Dear Anna,

A narrow band around the floor of your etched cavity has a half-width of least cost. If updating costs $A$ per band node and a rebuild costs $B$ per node of the whole grid, that half-width is $\sqrt{(B/A)\,CN/2}$ cells, where $N$ is the number of nodes along a grid edge and $C$ the number of cells the floor moves per time step. I derive this below, starting from the count of nodes, and then show how you can get the width from two timings of your own program.

First the geometry. The grid is a cube in $d$ dimensions with $N$ nodes along each axis and equal spacing $h$ on all axes. Each node owns one cell, so the cube has edge $Nh$. I measure all lengths in cells, that is, in units of $h$. The coordinate $z$ points down into the silicon, and the layers of nodes lie at $z=1,2,\dots,N$. Each layer holds $N^{d-1}$ nodes. The front is the cavity floor, a flat surface at depth $s$, perpendicular to $z$ and reaching from one side of the grid to the other. The side walls of the cavity lie outside the grid. The level-set function is the signed distance to the floor,
\begin{equation}
\phi(z)=z-s ,
\label{phi}
\end{equation}
which is positive in the silicon and negative in the open cavity. The floor moves down at constant speed $v$. In one time step $\Delta t$ it advances by
\begin{equation}
C=\frac{v\,\Delta t}{h}
\label{courant}
\end{equation}
cells. I take $1/C$ to be a whole number, so that the floor crosses one cell in a whole number of steps. This also gives $C\le 1$.

Next the band. At a rebuild the program computes $\phi$ on all $N^d$ nodes and selects the band for the steps that follow. Let the floor then be at depth $s_0$. The band consists of the nodes with
\begin{equation}
-k< z-s_0\le k ,
\label{band}
\end{equation}
where the half-width $k$ is a positive whole number of cells. The band stays where it is while the floor moves through it. When the floor reaches the lower edge, at $s=s_0+k$, the program rebuilds. I assume that the band fits into the grid, which means $k\le s_0$ and $s_0+k\le N$.

You may ask whether the floor can safely go right up to the edge. For a flat floor it can, and the reason is the direction in which information travels. With $\phi$ increasing along $z$ and constant within each layer, the first-order upwind form of the level-set equation $\partial\phi/\partial t+v|\nabla\phi|=0$ is
\begin{equation}
\phi^{\mathrm{new}}(z)=\phi(z)-C\,[\phi(z)-\phi(z-1)] .
\label{upwind}
\end{equation}
Here $\phi$ is in cells, as in \eqref{phi}. The update of a layer uses that layer and the one above it, on the cavity side. The lower edge of the band therefore needs no value from outside. The uppermost band layer, at $z_1$ say, does need one, and I supply it by linear extrapolation:
\begin{equation}
\phi(z_1-1)=2\phi(z_1)-\phi(z_1+1)=z_1-1-s .
\label{extrap}
\end{equation}
This is the value that \eqref{phi} demands. The bracket in \eqref{upwind} then equals one in every band layer, and the update gives $\phi^{\mathrm{new}}(z)=z-(s+C)$. That is the signed distance to the floor in its new position. By induction the band carries the correct function through all steps between two rebuilds. The depth of the floor follows from any band layer as $s=z-\phi(z)$, even when the floor has just passed the last layer. Further on I add guard layers, for the case that you want the rebuild to come earlier.

Now the costs. I measure them in computing time, and I make three assumptions:
\begin{itemize}
\item Each time step updates every band node once, at a cost $A$ per node.
\item Each rebuild costs $B$ per node of the full grid, hence $BN^d$ in total.
\item $A$ and $B$ do not depend on $k$.
\end{itemize}
Any further cost per step that is independent of $k$ adds a constant to what follows. It does not move the minimum, and I leave it out.

How many nodes does the band hold? The layers in \eqref{band} are the whole numbers $z$ with $s_0-k<z\le s_0+k$. Their number is
\begin{equation}
\lfloor s_0+k\rfloor-\lfloor s_0-k\rfloor
=(\lfloor s_0\rfloor+k)-(\lfloor s_0\rfloor-k)=2k ,
\label{layers}
\end{equation}
where $\lfloor x\rfloor$ is the largest whole number not above $x$. The second form holds because a whole number can be taken out of the floor bracket. The count does not depend on where the floor lies between two layers. The band thus holds $2k\cdot N^{d-1}$ nodes, and one update of it costs $2AkN^{d-1}$.

How often does the program rebuild? The floor travels $k$ cells between rebuilds and makes $C$ cells per step. A cycle, which is one rebuild and the steps up to the next, therefore has
\begin{equation}
n=\frac{k}{C}
\label{steps}
\end{equation}
steps. This is a whole number, because $k$ and $1/C$ are whole numbers. The cost of one cycle is
\begin{equation}
W(k)=BN^d+\frac{k}{C}\,2AkN^{d-1} .
\label{cycle}
\end{equation}

A wide band makes long cycles, so cycles of different $k$ cannot be compared directly. The fair measure is the cost per time step, averaged over complete cycles. Dividing \eqref{cycle} by \eqref{steps} gives
\begin{equation}
F(k)=\frac{C}{k}\,W(k)=2AkN^{d-1}+\frac{BCN^d}{k} .
\label{cost}
\end{equation}
The first term is the updating, which grows with the width. The second is the rebuilding, shared among the steps of a cycle, which falls with the width. If the floor has to travel $L$ cells in complete cycles, it needs $L/C$ steps whatever the width, and the run costs $(L/C)F(k)$. The width that minimises $F$ also minimises the cost of that run.

To find the minimum, let $k$ for the moment be any positive real number. Both terms of \eqref{cost} are positive, so each is the square of a real number, and I can complete the square:
\begin{equation}
F(k)=N^{d-1}\left[\left(\sqrt{2Ak}-\sqrt{\frac{BCN}{k}}\right)^{2}
+2\sqrt{2ABCN}\right] .
\label{square}
\end{equation}
To check it, expand the square. Its cross term is $-2\sqrt{2Ak}\sqrt{BCN/k}=-2\sqrt{2ABCN}$, which the last term cancels, and \eqref{cost} remains. The last term does not contain $k$. The squared bracket is never negative, and it vanishes when $2Ak=BCN/k$. This condition has one positive solution,
\begin{equation}
k_*=\sqrt{\frac{B}{A}\,\frac{CN}{2}} .
\label{kstar}
\end{equation}
Since \eqref{square} holds for all positive $k$, this is the global minimum. The least cost per step can be read off as well:
\begin{equation}
F_*=N^{d-1}\cdot 2\sqrt{2ABCN}=\sqrt{8ABC}\;N^{d-1/2} .
\label{fstar}
\end{equation}

At the minimum the two terms of \eqref{cost} are equal: the program spends as much time on updating as on rebuilding. The dimension $d$ has dropped out of \eqref{kstar}, because both terms contain the factor $N^{d-1}$, the number of nodes in a layer. What remains is a competition between $2k$ layers updated at every step and $N$ layers rebuilt once in $k/C$ steps.

The program needs a whole number of cells. To find the best one, compare neighbouring widths. From \eqref{cost} and $1/k-1/(k+1)=1/[k(k+1)]$ it follows that
\begin{equation}
F(k+1)-F(k)=2AN^{d-1}\left[1-\frac{k_*^2}{k(k+1)}\right] .
\label{diff}
\end{equation}
Widening the band by one cell pays as long as $k(k+1)<k_*^2$. The best whole number is therefore the smallest $k$ with $k(k+1)\ge k_*^2$. Adding $1/4$ to both sides turns the left side into $(k+1/2)^2$, and so
\begin{equation}
k_{\mathrm{int}}=\left\lceil\sqrt{k_*^2+\tfrac14}-\tfrac12\right\rceil ,
\label{kint}
\end{equation}
where $\lceil x\rceil$ is the smallest whole number not below $x$. If $k(k+1)=k_*^2$ for some whole $k$, then $k$ and $k+1$ cost the same, and \eqref{kint} picks the narrower band.

How carefully must you choose the width? Put $k=rk_*$ into \eqref{cost}. The updating term becomes $rF_*/2$ and the rebuilding term $F_*/(2r)$, because each is $F_*/2$ at $r=1$. Hence
\begin{equation}
\frac{F(rk_*)}{F_*}=\frac12\left(r+\frac1r\right) .
\label{sens}
\end{equation}
A band that is twice as wide as the best one, or half as wide, raises the cost by a factor $5/4$. The same formula covers an error in the costs. If you take $B/A$ to be $q$ times its true value, you choose $r=\sqrt q$. A ratio that is wrong by a factor of four then costs the same factor $5/4$.

You can obtain $k_*$ without knowing $A$ and $B$ separately. Run your program with some trial half-width $k_1$. Measure the time $t_u$ of one band update and the time $t_r$ of one rebuild. In the model these are
\begin{equation}
t_u=2AN^{d-1}k_1,\qquad t_r=BN^d .
\label{timings}
\end{equation}
Their ratio is $t_r/t_u=BN/(2Ak_1)$. Multiplying by $Ck_1$ gives $(B/A)\,CN/2$, which is $k_*^2$, so
\begin{equation}
k_*=\sqrt{C\,k_1\,\frac{t_r}{t_u}} .
\label{recipe}
\end{equation}
The number of nodes no longer appears, and the unit of time cancels.

The dependence on $C$ deserves a word, since the time step is yours to choose. For a travel of $L$ cells in complete cycles the total cost is
\begin{equation}
\frac{L}{C}\,F(k)=\frac{2AkLN^{d-1}}{C}+\frac{BLN^d}{k} .
\label{run}
\end{equation}
The rebuilding term does not contain $C$: the floor crosses the same number of bands, however many steps it takes. The updating term grows as the steps get shorter. Short steps thus make band nodes expensive and favour a narrow band, which is the factor $\sqrt C$ in \eqref{kstar}. With the best width at each $C$, the run costs $LN^{d-1/2}\sqrt{8AB/C}$. Halving the time step then raises the cost by $\sqrt2$, whereas at a fixed band width it would double the updating term.

Refining the grid can be treated in the same way. Halve $h$, keep the physical size of the cube, the physical travel and $C$ fixed, and leave $A$ and $B$ as they are. Then $N$ and $L$ both double. Measured in cells, the best half-width grows by $\sqrt2$, and its physical value $k_*h$ shrinks by $\sqrt2$. The cost of the run at the best width rises by $2^{d+1/2}$.

For comparison, consider a program without a band, which updates all $N^d$ nodes at every step at the same cost $A$ per node and does not rebuild. Its cost per step is $AN^d$, and by \eqref{fstar}
\begin{equation}
\frac{F_*}{AN^d}=\sqrt{\frac{8BC}{AN}} .
\label{gain}
\end{equation}
The band at its best width is cheaper when $N>8BC/A$. In that case $k_*$ is also less than half the grid: the condition $k_*<N/2$ is equivalent to $N>2BC/A$, which is weaker. Under the refinement described above the cost of this program rises by $2^{d+1}$, so each halving of $h$ improves the ratio \eqref{gain} by $\sqrt2$.

Three changes of the premises show what each of them does to the result.

The first is a guard. Suppose you rebuild when the floor is still $m$ cells from the edge, with $m$ a whole number and $0\le m<k$. The floor then travels $k-m$ cells per cycle, and the cost per step is
\begin{equation}
G(k)=2AkN^{d-1}+\frac{BCN^d}{k-m}=2AmN^{d-1}+F(k-m) .
\label{guard}
\end{equation}
The first term on the right does not depend on $k$. The minimum of $F$ lies where its argument equals $k_*$, so the best half-width becomes $m+k_*$. The guard layers are simply added on, and they raise the least cost per step by $2AmN^{d-1}$. The best whole number is $m+k_{\mathrm{int}}$ for the same reason.

The second is a lopsided band. The floor moves down, so the layers on the cavity side are not needed to give it room. Keep a fixed number $b\ge1$ of layers there and $k$ layers ahead. The band then has $k+b$ layers, and the cost per step is
\begin{equation}
H(k)=A(k+b)N^{d-1}+\frac{BCN^d}{k} .
\label{lopsided}
\end{equation}
Compared with \eqref{cost}, the coefficient of $k$ is halved, and there is an added constant. The best reach ahead is therefore $\sqrt{BCN/A}=\sqrt2\,k_*$. This shows where the factor of two under the root of \eqref{kstar} comes from: in the symmetric band, each cell of room ahead is paid for with a second cell behind.

The third is a cheaper rebuild. Suppose the rebuild visits the $2k\cdot N^{d-1}$ nodes of the new band alone, at a cost $B'$ per node. Shared among $k/C$ steps, it costs $2B'CN^{d-1}$ per step, which does not depend on $k$. The total then rises steadily with $k$, and the narrowest admissible band is the cheapest. The optimum \eqref{kstar} thus rests on the rebuild of the full grid. Before you use the formula, check which kind of rebuild your program makes.

Now to your cavity. The grid is three-dimensional with $N=$ 1000 nodes along each edge, and the floor moves $C=$ 0.5 cells per step, so that $1/C=$ 2 is a whole number as required. For the rest I use a model program and a model grid. I assume an update cost $A$ of 100~ns per band node, a rebuild cost $B$ of 500~ns per grid node, and a spacing $h$ of 100~nm. The silicon enters through the speed $v$ of its floor, which is contained in $C$.

Equation \eqref{kstar} gives $k_*=$ 35.36 cells. By \eqref{kint} the best whole number is 35 cells, a physical half-width of 3500~nm. The program rebuilds after every 70 steps. One band update takes 7~s and one rebuild takes 500~s, which is 7.14~s when shared among the steps of a cycle. The two shares are nearly equal, as they should be next to the minimum. Together they make 14.143~s per step, against 14.142~s from \eqref{fstar} for the best real-valued width.

The computing time per step, $F(k)$ from \eqref{cost}, is plotted against the half-width $k$ together with its updating and rebuilding terms, for $d=3$, $N=$ 1000, $C=$ 0.5, $A=$ 100~ns and $B=$ 500~ns, with $k$ treated as a real number. The two terms cross at $k_*$, where their sum is least. The sum is flat around this width and climbs more steeply towards narrow bands than towards wide ones.

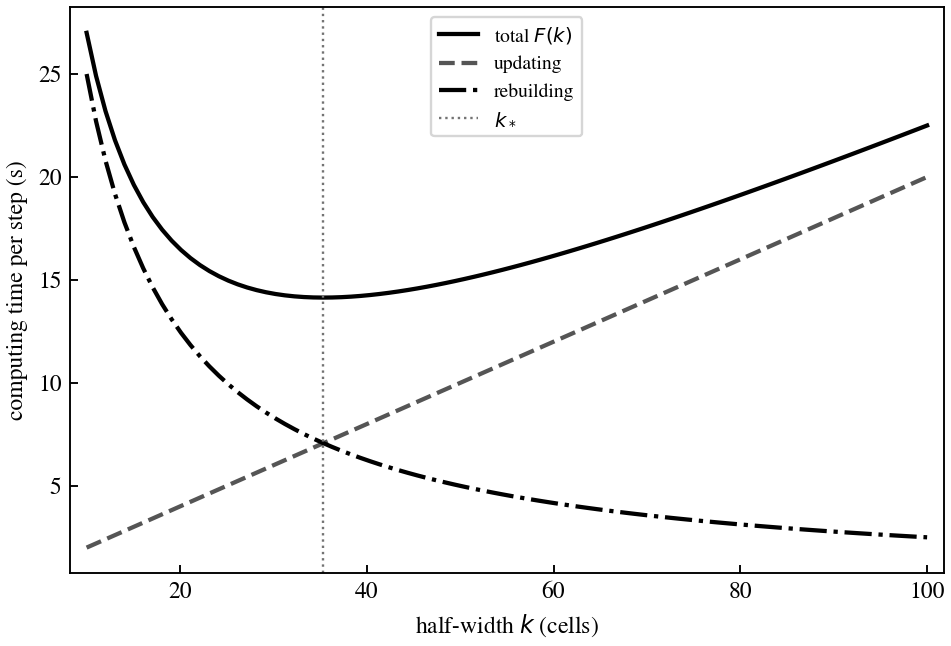

Let the floor start at layer 100 and run through ten complete cycles. It travels 350 cells in 700 steps, and all ten bands fit into the grid. The run takes 9900~s. Updating every node of the grid at each step would take 70000~s. For the assumed costs, the band of 35 cells on either side of the floor therefore reduces the computing time to 14.1 per cent of that of the full grid.

Yours,

Martin